# Luttinger parameter and plasmon velocity of a gated helical edge: limits and scaling

## 1. Build the line

Take an HgTe helical edge: one right-moving and one left-moving branch with opposite spins. Let $N$ count such pairs of counter-propagating branches, spin included, so this edge has $N=1$.

The premises are:

- linear dispersion with a common velocity $v_F$, and no backscattering;
- an interaction that depends on the total charge density alone;
- a gate at fixed potential, and wavelengths long compared with its distance, so that the potential is local, $\phi=\rho/C_E$, with $C_E$ the electrostatic capacitance per length;
- no magnetic inductance until Section 6.

Let $n_R,n_L$ be the excess densities of carriers of charge $e$ (its sign drops out). A field $-\partial_x\phi$ shifts both Fermi points:

$$\partial_t n_R+v_F\partial_x n_R=-\frac{e}{h}\partial_x\phi,\qquad \partial_t n_L-v_F\partial_x n_L=+\frac{e}{h}\partial_x\phi .$$

**Predict:** what do the sum and the difference give?

With $\rho=e(n_R+n_L)$ and $I=ev_F(n_R-n_L)$, the sum is charge conservation, $\partial_t\rho+\partial_xI=0$. The difference is

$$L_K\,\partial_t I=-\partial_x\!\left(\frac{\rho}{C_Q}+\frac{\rho}{C_E}\right).$$

For $N$ identical pairs sharing the current and charge equally,

$$L_K=\frac{h}{2Ne^2v_F},\qquad C_Q=\frac{2Ne^2}{hv_F},\qquad L_KC_Q=\frac1{v_F^2}.$$

These are the equations of a transmission line with $1/C=1/C_Q+1/C_E$. Its voltage $\rho/C$ is the electrochemical one.

## 2. Read off the three results

Define $g=C_Q/C_E$. The charge velocity is $v=1/\sqrt{L_KC}=v_F\sqrt{1+g}$.

For the Luttinger parameter, use the convention in which the energy per length is

$$\frac{h}{4N}\left[\frac{v}{K}\left(\frac{\rho}{e}\right)^2+vK\left(\frac{I}{ev_F}\right)^2\right],$$

so that $K=1$ without interaction. Matching this to $\rho^2/2C+L_KI^2/2$ gives $vK=v_F$ and $v/K=v_F(1+g)$. Hence

$$K=\frac1{\sqrt{1+g}},\qquad v=\frac{v_F}{K},\qquad Z=\sqrt{\frac{L_K}{C}}=\frac{h}{2Ne^2K}.$$

**Predict:** what happens to charge patterns whose total density vanishes?

They produce no $\phi$, so they keep velocity $v_F$. There are $N-1$ independent patterns of this kind, and none for the single helical edge.

## 3. Dimensional analysis

**Predict:** how many dimensionless numbers can be made from $e,h,v_F,C_E$?

Mass enters $h$ and $1/C_E$ to the same power, so it cancels in $hC_E$, which has the dimension of charge squared over velocity. One group remains, up to powers: $e^2/(hv_FC_E)$. Thus $K$, $v/v_F$ and $Ze^2/h$ can depend on this group and $N$. The derivation adds that $K$ and $v/v_F$ need just the product

$$g=N g_1,\qquad g_1=\frac{2e^2}{hv_FC_E}.$$

To bring in geometry, model the edge as a conducting cylinder of radius $a$, with its axis at distance $d$ from a plane gate, in a uniform medium of relative permittivity $\varepsilon_r$. The image-charge solution gives

$$C_E=\frac{2\pi\varepsilon_0\varepsilon_r}{\operatorname{arcosh}(d/a)},\qquad g=g_0\operatorname{arcosh}\frac da,\qquad g_0=\frac{2N\alpha c}{\pi\varepsilon_rv_F},$$

where $\alpha=e^2/(2\varepsilon_0hc)$.

## 4. Small and large $g$

**Predict:** which capacitance controls each end?

Two capacitors in series are governed by the smaller one. Expanding the square roots gives:

| Quantity | $g\ll1$ (quantum capacitance) | $g\gg1$ (electrostatic capacitance) |
|---|---|---|
| $K$ | $1-g/2$ | $g^{-1/2}(1-1/2g)$ |
| $v/v_F$ | $1+g/2$ | $g^{1/2}(1+1/2g)$ |
| $2Ne^2Z/h$ | $1+g/2$ | $g^{1/2}(1+1/2g)$ |

The crossover is at $g=1$, where $C_E=C_Q$ and $K=1/\sqrt2$.

The weak and strong forms cross at $g=1$, where both lie 6.1 % above the full result. The plot shows $v/v_F$ against $g$, with no other parameter to fix, and the same curves give $2Ne^2Z/h$. Each form merges with the full curve on its own side of the crossover and rises away from it on the other.

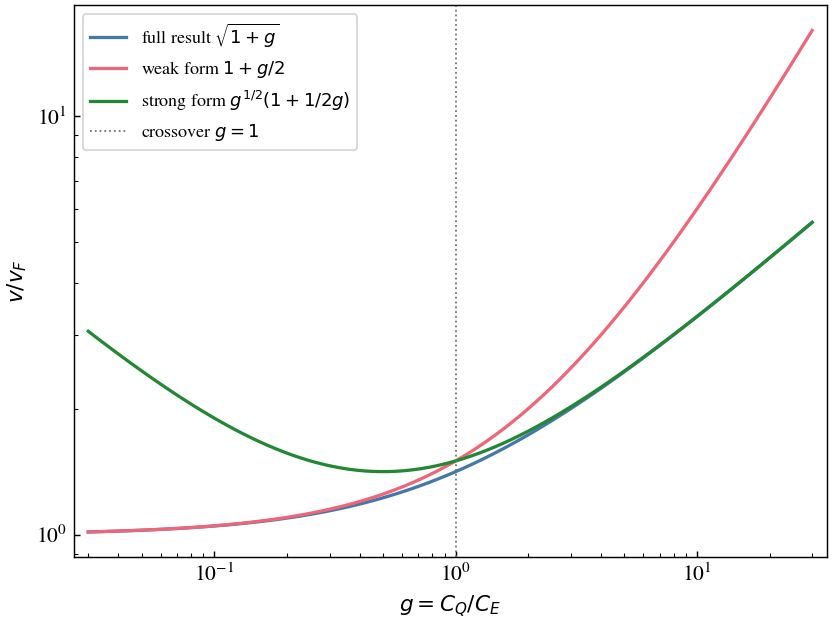

## 5. One parameter at a time

**Fermi velocity.** Set $v_*=2Ne^2/(hC_E)$, which does not contain $v_F$. Then $v=\sqrt{v_F^2+v_Fv_*}$.

**Predict:** does the interaction shift disappear for a fast edge?

The relative shift does, but the absolute shift does not:

$$v\simeq v_F+\frac{v_*}{2}-\frac{v_*^2}{8v_F}\quad(v_F\gg v_*),\qquad v\simeq\sqrt{v_Fv_*}\left(1+\frac{v_F}{2v_*}\right)\quad(v_F\ll v_*).$$

**Gate distance.** For $d\gg a$,

$$\operatorname{arcosh}\frac da\simeq\ln\frac{2d}{a}-\frac{a^2}{4d^2},$$

so $g$ grows logarithmically. For a close gate, put $s=(d-a)/a\ll1$. Then $\operatorname{arcosh}(1+s)\simeq\sqrt{2s}\,(1-s/12)$, and at fixed $g_0$ the leading departure is $K\simeq1-g_0\sqrt{s/2}$. The crossover distance is $d_*=a\cosh(1/g_0)$. The radius $a$ enters through $d/a$, so shrinking it acts like moving the gate away.

**Permittivity.** Since $g\propto1/\varepsilon_r$, a large $\varepsilon_r$ leads to the weak column and a small one towards the strong column. The crossover is at $\varepsilon_*=\varepsilon_r g$, a value independent of the starting $\varepsilon_r$.

**Mode number.** At fixed $C_E$ the crossover is $N\approx1/g_1$. The impedance changes its power law there:

$$Z\simeq\frac{h}{2Ne^2}\left(1+\frac{Ng_1}{2}\right)\quad(Ng_1\ll1),\qquad Z\simeq\frac{h}{2e^2}\sqrt{\frac{g_1}{N}}\left(1+\frac1{2Ng_1}\right)\quad(Ng_1\gg1).$$

## 6. Can $v$ grow without bound?

**Predict:** what stops $v=v_F\sqrt g$?

Restore the magnetic inductance $L_M$ of the same cylinder and gate, with surface currents and a nonmagnetic medium. Then $L_M=\mu_0\operatorname{arcosh}(d/a)/2\pi$, so $L_MC_E=\varepsilon_r/c^2$ and

$$v=v_F\sqrt{\frac{1+g}{1+m}},\qquad m=\frac{L_M}{L_K}=\frac{\varepsilon_rv_F^2}{c^2}\,g .$$

For small $m$ the correction factor is $1-m/2$. For $g\to\infty$ at fixed $\varepsilon_rv_F^2/c^2$, the velocity tends to $c/\sqrt{\varepsilon_r}$. This second crossover, $m=1$, lies at $g=c^2/(\varepsilon_rv_F^2)$.

## 7. Numbers for the edge

Place the gate at $d=$ 100 nm. The model parameters are assumed: $v_F=$ 5 × 10⁵ m/s, $a=$ 10 nm and $\varepsilon_r=$ 10. They give

- $C_Q=$ 1.55 × 10⁻¹⁰ F/m and $C_E=$ 1.86 × 10⁻¹⁰ F/m;
- $g=$ 0.834.

**Predict:** which column of Section 4 should you use?

Neither. The weak form gives $K\approx$ 0.583 and the strong form 0.438, both below the full result $K=$ 0.738. Use the full formula:

| $d$ (nm) | $K$ | $v$ (m/s) | $Z$ (Ω) |
|---|---|---|---|
| 20 | 0.855 | 5.85 × 10⁵ | 1.51 × 10⁴ |
| 100 | 0.738 | 6.77 × 10⁵ | 1.75 × 10⁴ |
| 1000 | 0.636 | 7.87 × 10⁵ | 2.03 × 10⁴ |

Changing one parameter at a time from the middle row, the crossovers lie at

- $v_F=v_*=$ 4.17 × 10⁵ m/s;
- $d_*=$ 181 nm;
- $\varepsilon_*=$ 8.34.

The magnetic correction lowers $v$ by the fraction $m/2=$ 1.16 × 10⁻⁵. Its crossover would require $g=$ 3.60 × 10⁴.

**Predict:** how does $K$ move if the uniform medium has the static dielectric constant of HgTe, 21 (compiled value, Zhu 2018)?

The larger permittivity reduces $g$ to 0.397 and raises $K$ to 0.846, with the other model parameters unchanged. The edge moves towards the weak regime, and its charge velocity falls to 5.91 × 10⁵ m/s.